\section*{Reflectance anisotropy of a thin anisotropic surface layer}

\subsection*{Statement}

A gas of dielectric function 1 fills $z<0$, a surface layer occupies $0<z<d$, and an isotropic bulk of dielectric function $\varepsilon_b\neq1$ fills $z>d$. The three media are linear, local, non-magnetic and homogeneous. The dielectric tensor of the layer is diagonal in the axes $x,y,z$, with the values $\varepsilon_x$ and $\varepsilon_y$ along the two surface axes. A plane wave of vacuum wavelength $\lambda$, wave number $k=2\pi/\lambda=\omega/c$ and photon energy $E=\hbar\omega$ arrives from the gas at normal incidence. The time factor is $\exp(-i\omega t)$, so an absorbing medium has $\mathrm{Im}\,\varepsilon>0$. The bulk index $n=\sqrt{\varepsilon_b}$ is the root with non-negative real and imaginary parts, and no wave returns from the depth of the bulk. Units are SI.

Let $r_j$, with $j=x,y$, be the ratio of reflected to incident electric field at $z=0$ for light polarised along $j$, both fields being measured along the same fixed axis. The reflectance anisotropy is the difference of the two ratios divided by their mean:
\begin{equation}\label{eq:def}
\rho=\frac{\Delta r}{r}=\frac{2(r_x-r_y)}{r_x+r_y}.
\end{equation}

\paragraph{Thin-layer law.} To first order in $d/\lambda$ the anisotropy equals
\begin{equation}\label{eq:law}
\rho_1=\frac{4\pi i d}{\lambda}\,\frac{\varepsilon_x-\varepsilon_y}{1-\varepsilon_b}.
\end{equation}
With the next order included, for $kd\to0$ at fixed dielectric functions,
\begin{equation}\label{eq:next}
\rho=\rho_1\left[1+\eta+O\big((kd)^2\big)\right],\qquad
\eta=inkd\,\frac{1+\varepsilon_b-\varepsilon_x-\varepsilon_y}{1-\varepsilon_b}.
\end{equation}
With $\kappa_j=kd\,|\varepsilon_j-\varepsilon_b|$, the premises of the expansion are
\begin{equation}\label{eq:cond}
kd\,|n|\ll1,\qquad kd\,|\varepsilon_j|^{1/2}\ll1,\qquad
|n|(\kappa_x+\kappa_y)+\kappa_x\kappa_y\ll|1-\varepsilon_b|.
\end{equation}
Exchanging the names of the axes reverses the sign of $\rho$. With the opposite time factor all amplitudes and dielectric functions are replaced by their complex conjugates, and \eqref{eq:law} has $\varepsilon_b-1$ in place of $1-\varepsilon_b$.

\paragraph{One-oscillator model.} The smallest model of the layer is a sheet of zero thickness on the bulk, with one kind of oscillator that moves along $x$ and does not respond along $y$. Its polarisability per unit area, divided by the vacuum permittivity $\varepsilon_0$, is the length
\begin{equation}\label{eq:a}
a(E)=\frac{A}{E_0^2-E^2-i\Gamma E},
\end{equation}
with strength $A>0$, resonance energy $E_0$ and width $\Gamma>0$. This length takes the place of $d(\varepsilon_x-\varepsilon_y)$, so the law predicts $\rho_1=2ika/(1-\varepsilon_b)$. The anisotropy $\rho_s$ of the sheet obeys, for any strength and without expansion,
\begin{equation}\label{eq:recip}
\frac{1}{\rho_s}=\frac{1}{\rho_1}+\frac{n}{2}.
\end{equation}
On a transparent bulk with real $\varepsilon_b>1$ this is the same as
\begin{equation}\label{eq:shift}
\rho_s=\frac{4\pi i}{\lambda}\,\frac{1}{1-\varepsilon_b}\,
\frac{A}{E_0^2-E^2-i(\Gamma+\Gamma_s)E},\qquad
\Gamma_s=\frac{nA}{\hbar c\,(\varepsilon_b-1)}.
\end{equation}
The model thus reproduces the form of the thin-layer law exactly, with all higher orders collected in one added width $\Gamma_s$.

\subsection*{Reflection in terms of an admittance}

At normal incidence the field is transverse and depends on $z$ alone. A diagonal tensor does not couple the two polarisations, so the amplitude $u(z)$ of each obeys its own equation,
\begin{equation}\label{eq:wave}
u''+k^2\varepsilon(z)\,u=0,
\end{equation}
where $\varepsilon(z)$ is $1$, $\varepsilon_j$ or $\varepsilon_b$ in the three regions. At an interface that carries no sheet current, continuity of the tangential electric and magnetic fields makes $u$ and $u'$ continuous.

Define the admittance as the ratio $u'/(iku)$. In the bulk $u$ is proportional to $e^{inkz}$, and the admittance is $n$. In the gas $u=u_0(e^{ikz}+r_je^{-ikz})$, with incident amplitude $u_0$. The admittance $Y_j$ on the gas side of $z=0$ therefore fixes the reflection coefficient:
\begin{equation}\label{eq:rY}
Y_j=\frac{1-r_j}{1+r_j},\qquad r_j=\frac{1-Y_j}{1+Y_j}.
\end{equation}
Over the common denominator $(1+Y_x)(1+Y_y)$, the difference $r_x-r_y$ has the numerator $2(Y_y-Y_x)$ and the sum $r_x+r_y$ has the numerator $2(1-Y_xY_y)$. Definition \eqref{eq:def} becomes
\begin{equation}\label{eq:rhoY}
\rho=\frac{2(Y_y-Y_x)}{1-Y_xY_y}.
\end{equation}
Both the sheet and the layer of finite thickness are solved by finding $Y_x$ and $Y_y$.

The reflected intensities follow from $r_x=r(1+\rho/2)$ and $r_y=r(1-\rho/2)$, where $r$ is the mean coefficient. With $R_j=|r_j|^2$,
\begin{equation}\label{eq:int}
\frac{\Delta R}{R}=\frac{2(R_x-R_y)}{R_x+R_y}=\frac{2\,\mathrm{Re}\,\rho}{1+|\rho|^2/4}.
\end{equation}
To first order in $\rho$, the intensity anisotropy is $2\,\mathrm{Re}\,\rho$ and the phase of $r_x/r_y$ is $\mathrm{Im}\,\rho$.

\subsection*{Solution of the one-oscillator model}

The bulk now fills $z>0$, and the plane $z=0$ carries $N$ identical oscillators per unit area. They are treated as a continuous sheet driven by the macroscopic field $u(0)$; any short-range interaction among them is taken to be included in their natural frequency $\omega_0$. Each has charge $q$, mass $m$ and friction rate $\gamma$. The amplitude $\xi$ of its displacement along $x$ satisfies
\begin{equation}\label{eq:osc}
m\,(\omega_0^2-\omega^2-i\gamma\omega)\,\xi=q\,u(0).
\end{equation}
The dipole moment per unit area is $Nq\xi=\varepsilon_0\,a\,u(0)$. Define the oscillator strength $f$ by $q^2/m=fe^2/m_e$, with the elementary charge $e$ and the electron mass $m_e$. Then $a$ has the form \eqref{eq:a}, with
\begin{equation}\label{eq:A}
A=\frac{\hbar^2Nfe^2}{\varepsilon_0m_e},\qquad E_0=\hbar\omega_0,\qquad \Gamma=\hbar\gamma .
\end{equation}

For light polarised along $x$, the sheet adds a source to the wave equation:
\begin{equation}\label{eq:source}
u''+k^2\varepsilon(z)\,u=-k^2a\,u(0)\,\delta(z).
\end{equation}
The field stays continuous, and integration across $z=0$ shows that its slope jumps by $-k^2a\,u(0)$. With the transmitted wave written as $u_0\,t_x\,e^{inkz}$, the two conditions are
\begin{equation}\label{eq:match}
1+r_x=t_x,\qquad ikn\,t_x-ik(1-r_x)=-k^2a\,t_x .
\end{equation}
The second gives $1-r_x=(n-ika)\,t_x$, so that $Y_x=n-ika$. Light polarised along $y$ meets the bare bulk, and $Y_y=n$. By \eqref{eq:rY},
\begin{equation}\label{eq:rs}
r_x=\frac{1-n+ika}{1+n-ika},\qquad t_x=\frac{2}{1+n-ika},\qquad r_y=\frac{1-n}{1+n}.
\end{equation}
Inserting the two admittances in \eqref{eq:rhoY} gives the closed form
\begin{equation}\label{eq:rhos}
\rho_s=\frac{2ika}{1-\varepsilon_b+inka}=\frac{\rho_1}{1+n\rho_1/2}.
\end{equation}
Its reciprocal is \eqref{eq:recip}, which thus holds for real or complex $\varepsilon_b$. Since $2k=4\pi/\lambda$, the term linear in $a$ is the law \eqref{eq:law} with $a$ for $d(\varepsilon_x-\varepsilon_y)$.

To obtain \eqref{eq:shift}, multiply the numerator and denominator of the first fraction in \eqref{eq:rhos} by $E_0^2-E^2-i\Gamma E$ and use $k=E/(\hbar c)$. The denominator becomes
\begin{equation}\label{eq:denom}
(1-\varepsilon_b)\left[E_0^2-E^2-i\Gamma E-iE\,\frac{nA}{\hbar c\,(\varepsilon_b-1)}\right].
\end{equation}
For real $\varepsilon_b>1$ the last term in the bracket is $-i\Gamma_sE$ with real positive $\Gamma_s$, and it adds to the damping term.

\paragraph{Energy balance.} The sign of the term $ika$ can be confirmed from the energy flow. For real $n$ one has $\mathrm{Re}\,Y_x=n+k\,\mathrm{Im}\,a$, and \eqref{eq:rY} gives $1-R_x=4\,\mathrm{Re}\,Y_x/|1+Y_x|^2$. Hence
\begin{equation}\label{eq:energy}
1=R_x+n|t_x|^2+k\,\mathrm{Im}\,a\;|t_x|^2 .
\end{equation}
The second term on the right is the fraction of the incident power that enters the bulk. The mean power lost to friction per unit area is $Nm\gamma\omega^2|\xi|^2/2$, which by \eqref{eq:osc} equals $\varepsilon_0\omega\,\mathrm{Im}\,a\,|u(0)|^2/2$. Divided by the incident flux $\varepsilon_0c|u_0|^2/2$, this is the third term. Reflection, transmission and friction together account for the incident power.

\subsection*{Line shape of the model}

In this section $\varepsilon_b>1$ is real and independent of photon energy. Introduce the detuning $D=(E_0^2-E^2)/E$ and the total width $W=\Gamma+\Gamma_s$. The law and the closed solution then read
\begin{equation}\label{eq:lorentz}
\rho_1=\frac{2}{n}\,\frac{\Gamma_s}{\Gamma+iD},\qquad
\rho_s=\frac{2}{n}\,\frac{\Gamma_s}{W+iD},
\end{equation}
and the two parts of the latter are
\begin{equation}\label{eq:parts}
\mathrm{Re}\,\rho_s=\frac{2\Gamma_s}{n}\,\frac{W}{W^2+D^2},\qquad
\mathrm{Im}\,\rho_s=-\frac{2\Gamma_s}{n}\,\frac{D}{W^2+D^2}.
\end{equation}
The real part is positive, so by \eqref{eq:int} the polarisation that the sheet absorbs is the more strongly reflected one. The imaginary part is negative below the resonance and positive above it.

The real part peaks at $D=0$, that is at $E=E_0$, with the height
\begin{equation}\label{eq:peak}
\rho_{\max}=\frac{2}{n}\,\frac{\Gamma_s}{\Gamma+\Gamma_s}.
\end{equation}
It falls to half of this at $D=\pm W$. The positive roots of these two equations are $E=(\sqrt{W^2+4E_0^2}\mp W)/2$, so the full width at half maximum is $W$. The law gives the height $2\Gamma_s/(n\Gamma)$, which grows in proportion to $N$ without bound, whereas \eqref{eq:peak} stays below $2/n$. At any photon energy the relative difference between the two forms in \eqref{eq:lorentz} obeys
\begin{equation}\label{eq:bound}
\left|\frac{\rho_s}{\rho_1}-1\right|=\frac{\Gamma_s}{\sqrt{W^2+D^2}}\le\frac{\Gamma_s}{\Gamma+\Gamma_s}.
\end{equation}
The condition $\Gamma_s\ll\Gamma$ therefore makes the law valid for the whole spectrum of the sheet.

The area under the real part does not depend on the width. The substitution $E\to E_0^2/E$ reverses the sign of $D$, leaves $\mathrm{Re}\,\rho_s$ unchanged, and brings a factor $E_0^2/E^2$ into the integral over $E$. The mean of the original and the transformed integral contains the weight $(1+E_0^2/E^2)/2$, which is half of $|\mathrm{d}D/\mathrm{d}E|$. Therefore
\begin{equation}\label{eq:area}
\int_0^\infty\mathrm{Re}\,\rho_s\,\mathrm{d}E
=\frac{\Gamma_s}{n}\int_{-\infty}^{\infty}\frac{W\,\mathrm{d}D}{W^2+D^2}
=\frac{\pi A}{\hbar c\,(\varepsilon_b-1)}.
\end{equation}
The same steps with $\Gamma$ in place of $W$ give the same value for $\rho_1$. The law thus yields the area of the model line for any strength, and this area is proportional to $Nf$.

\subsection*{Proof of the law for a layer of finite thickness}

Return to the homogeneous layer and put $n_j=\sqrt{\varepsilon_j}$. The solution of \eqref{eq:wave} in the layer that has admittance $n$ at $z=d$ is, up to a constant factor,
\begin{equation}\label{eq:inside}
u(z)=\cos\big[n_jk(z-d)\big]+\frac{in}{n_j}\sin\big[n_jk(z-d)\big].
\end{equation}
Evaluating $u'/(iku)$ at $z=0$ gives
\begin{equation}\label{eq:Yslab}
Y_j=\frac{n-i\varepsilon_jT_j}{1-inT_j},\qquad T_j=\frac{\tan(n_jkd)}{n_j}.
\end{equation}
Because $T_j$ is even in $n_j$, the choice of that root is immaterial. Subtracting $n$ puts the admittance in the form found for the sheet:
\begin{equation}\label{eq:aeff}
Y_j=n-ika_j,\qquad a_j=\frac{(\varepsilon_j-\varepsilon_b)\,T_j}{k\,(1-inT_j)}.
\end{equation}
For each polarisation the layer thus reflects like a sheet with the polarisability length $a_j$. Equation \eqref{eq:rhoY} gives, for any thickness,
\begin{equation}\label{eq:rhoslab}
\rho=\frac{2ik\,(a_x-a_y)}{1-\varepsilon_b+ink\,(a_x+a_y)+k^2a_xa_y}.
\end{equation}

Under the first two premises of \eqref{eq:cond}, the series $T_j=kd\,[1+\varepsilon_j(kd)^2/3+\dots]$ and the geometric series for $1/(1-inT_j)$ give
\begin{equation}\label{eq:aexp}
a_j=d\,(\varepsilon_j-\varepsilon_b)\left[1+inkd+O\big((kd)^2\big)\right].
\end{equation}
Each coefficient in the expansion of $a_j$ is a polynomial in $\varepsilon_j$, so each coefficient of $a_x-a_y$ contains the factor $\varepsilon_x-\varepsilon_y$. The numerator of \eqref{eq:rhoslab} is therefore
\begin{equation}\label{eq:num}
2ikd\,(\varepsilon_x-\varepsilon_y)\left[1+inkd+O\big((kd)^2\big)\right].
\end{equation}
The third premise keeps the denominator close to $1-\varepsilon_b$. Its expansion is
\begin{equation}\label{eq:den}
(1-\varepsilon_b)\left[1+inkd\,\frac{\varepsilon_x+\varepsilon_y-2\varepsilon_b}{1-\varepsilon_b}+O\big((kd)^2\big)\right].
\end{equation}
The quotient of the two prefactors is \eqref{eq:law}. The difference of the first-order terms in the two brackets is the $\eta$ of \eqref{eq:next}, which completes the proof.

The mean of $\varepsilon_x$ and $\varepsilon_y$ is absent from $\rho_1$ and first enters through $\eta$. At first order the anisotropy determines the product $d(\varepsilon_x-\varepsilon_y)$ and leaves its two factors undetermined. Write this product as $a'+ia''$ and the bulk function as $\varepsilon_b'+i\varepsilon_b''$, with real $a'$, $a''$, $\varepsilon_b'$ and $\varepsilon_b''$. The law separates into
\begin{equation}\label{eq:mix}
\mathrm{Re}\,\rho_1=2k\,\frac{(\varepsilon_b'-1)\,a''-\varepsilon_b''\,a'}{|\varepsilon_b-1|^2},\qquad
\mathrm{Im}\,\rho_1=-2k\,\frac{(\varepsilon_b'-1)\,a'+\varepsilon_b''\,a''}{|\varepsilon_b-1|^2}.
\end{equation}
On a transparent bulk the real part measures the anisotropy $a''$ of the surface absorption. On an absorbing bulk it also contains the dispersive part $a'$.

\subsection*{The model as a limit of the layer}

Spread the oscillators evenly through a layer of thickness $d$ whose background is that of the bulk:
\begin{equation}\label{eq:spread}
\varepsilon_x=\varepsilon_b+\frac{a}{d},\qquad \varepsilon_y=\varepsilon_b .
\end{equation}
Then $d(\varepsilon_x-\varepsilon_y)=a$, so $\rho_1$ is the same for every thickness, and $a_y=0$. As $d\to0$ at fixed $a$, the square of the phase, $(n_xkd)^2=k^2(\varepsilon_bd^2+ad)$, tends to zero. Hence $T_x/(kd)\to1$ and $a_x\to a$, and \eqref{eq:rhoslab} passes into the sheet result \eqref{eq:rhos}.

For the layer \eqref{eq:spread} the correction in \eqref{eq:next} reduces to
\begin{equation}\label{eq:etasplit}
\eta=inkd-\frac{n\rho_1}{2}.
\end{equation}
The second term is independent of thickness and is the first correction in the expansion of \eqref{eq:rhos}; the sheet model sums it to all orders. The first term vanishes for the sheet. It is the linear term of $e^{2inkz}$ at $z=d/2$, the propagation factor for the path to the mean depth of the oscillators and back.

\subsection*{Numbers for a model of phosphorus-rich GaP(001)}

The photon energy is $E=2.5$ eV, so $\lambda=496$ nm. The oscillators stand for surface phosphorus dimers, which the model assumes to be all parallel; their direction defines $x$. The assumed parameters of the sheet are $N=3$ nm$^{-2}$, $f=0.5$, $E_0=2.6$ eV and $\Gamma=0.4$ eV. The bulk is given the assumed real value $\varepsilon_b=13$, for which $n=3.61$. All results below belong to this model.

Equations \eqref{eq:A} and \eqref{eq:a} give
\begin{equation}\label{eq:values}
A=2.07\ \mathrm{eV^2\,nm},\qquad
a=(0.837+1.64\,i)\ \mathrm{nm}.
\end{equation}
By \eqref{eq:rs} the reflectances are $R_x=0.3223$ and $R_y=0.3201$, and the intensity anisotropy \eqref{eq:int} is $0.690$\,\%. The sheet absorbs $0.389$\,\% of the incident power polarised along $x$.

The added width is $\Gamma_s=3.15$ meV. By \eqref{eq:bound}, the sheet result differs from the law by at most $0.781$\,\% at any photon energy. The peak height is $10^3\rho_{\max}=4.333$, against $4.367$ from the law, and both lines have the area $2.74$ meV.

The table compares the law, the sheet and the layer \eqref{eq:spread} at $2.5$ eV. The layer is evaluated from \eqref{eq:aeff} and \eqref{eq:rhoslab} at the same $a$ for the assumed thicknesses $d=0.3$, $1$ and $3$ nm. For the thinnest, $\varepsilon_x=15.8+5.47\,i$.

\begin{center}
\begin{tabular}{lcccc}
\hline
Case & $10^3\,\mathrm{Re}\,\rho$ & $10^3\,\mathrm{Im}\,\rho$ & $|\rho/\rho_1-1|$ (\%) & $|\eta|$ (\%)\\
\hline
Law \eqref{eq:law} & $3.466$ & $-1.768$ & -- & --\\
Sheet \eqref{eq:rhos} & $3.450$ & $-1.746$ & $0.697$ & $0.701$\\
Layer, $d=0.3$ nm & $3.473$ & $-1.698$ & $1.79$ & $1.80$\\
Layer, $d=1$ nm & $3.524$ & $-1.586$ & $4.89$ & $4.93$\\
Layer, $d=3$ nm & $3.643$ & $-1.256$ & $13.9$ & $14.0$\\
\hline
\end{tabular}
\end{center}

In the last four rows the remainder $|\rho/\rho_1-1-\eta|$ is smaller than $|\eta|^2$, so \eqref{eq:etasplit} accounts for the departure from the law to that accuracy. For the thickest layer $d/\lambda$ is $0.605$\,\%, while the departure is $13.9$\,\%. Its size is set by $nkd=2\pi n\,d/\lambda$, here $0.137$, the first of the quantities in \eqref{eq:cond}.

The term $inkd$ in \eqref{eq:etasplit} is imaginary on a transparent bulk, so to first order it turns the phase of $\rho$ and mixes the two parts of the line. The figure shows both parts against photon energy for the law and for the layer with $d=3$ nm, at fixed $A$, $E_0=2.6$ eV, $\Gamma=0.4$ eV and $\varepsilon_b=13$. In the law the real part peaks and the imaginary part changes sign at $E_0$, while in the layer the peak and the zero both move to lower energy.

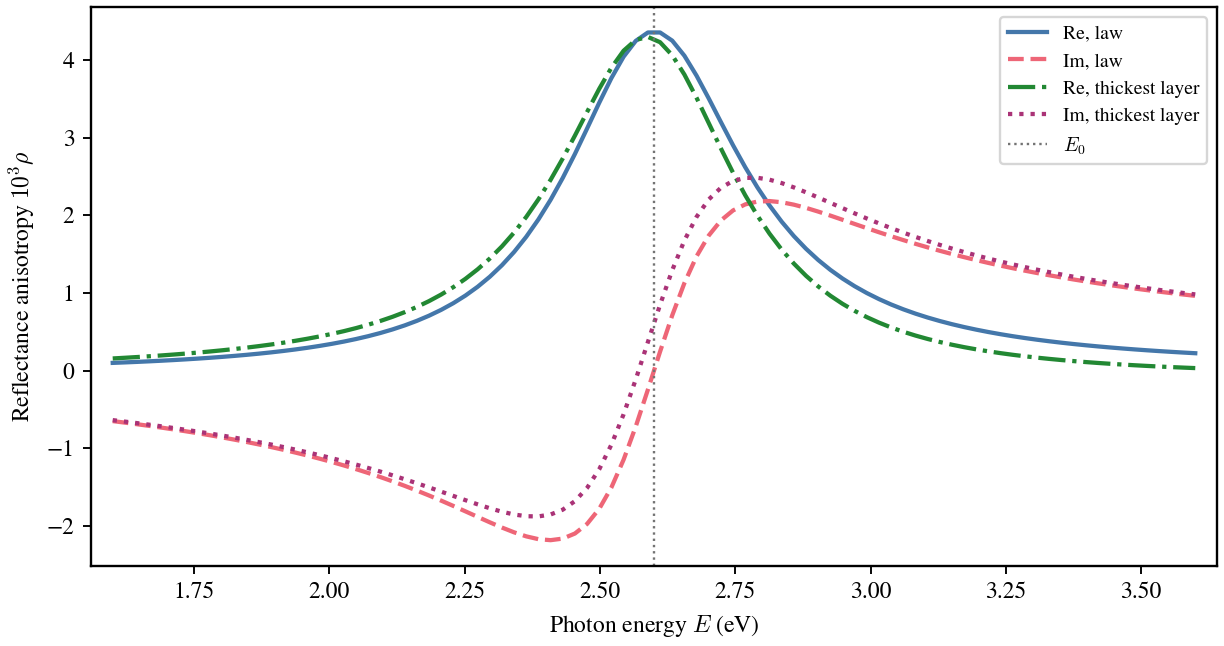

The photon energy exceeds the compiled fundamental gap of GaP, $2.27$ eV at $300$ K (Wing 2021), so a second case admits bulk absorption through an assumed $\varepsilon_b''=0.1$ at the same $\varepsilon_b'$. Equation \eqref{eq:mix} then gives $10^3\,\mathrm{Re}\,\rho_1=3.451$ and $10^3\,\mathrm{Im}\,\rho_1=-1.796$. The real part is lower than on the transparent bulk, because $a'$ is positive below the resonance and enters with a minus sign.

\subsection*{Reading the coverage from the signal}

Solving \eqref{eq:rhos} for the polarisability length gives
\begin{equation}\label{eq:invert}
a=\frac{i\,(\varepsilon_b-1)\,\rho_s}{k\,(2-n\rho_s)}.
\end{equation}
Inverting the law instead omits $n\rho_s$ from the denominator and returns $a\,(1-n\rho_s/2)$.

Suppose that during growth a fraction $\theta$ of the oscillators is present, spread uniformly on the scale of the wavelength, and that $f$, $E_0$, $\Gamma$ and a real $\varepsilon_b>1$ stay fixed. Then $a$ is replaced by $\theta a$, and the law makes the signal proportional to $\theta$. For the sheet, with $\rho_1$ denoting the first-order value at full coverage, \eqref{eq:rhos} gives
\begin{equation}\label{eq:cover}
\frac{\rho_s(\theta)}{\rho_s(1)}-\theta=\frac{\theta(1-\theta)\,n\rho_1/2}{1+\theta\,n\rho_1/2}.
\end{equation}
By \eqref{eq:lorentz} the real part of $\rho_1$ is positive, so the modulus of the denominator is at least 1. Since $\theta(1-\theta)\le1/4$, the modulus of the right side is at most $n|\rho_1|/8$. For the model surface at $2.5$ eV, the signal normalised to its value at full coverage therefore gives $\theta$ to within $0.175$\,\% of full coverage.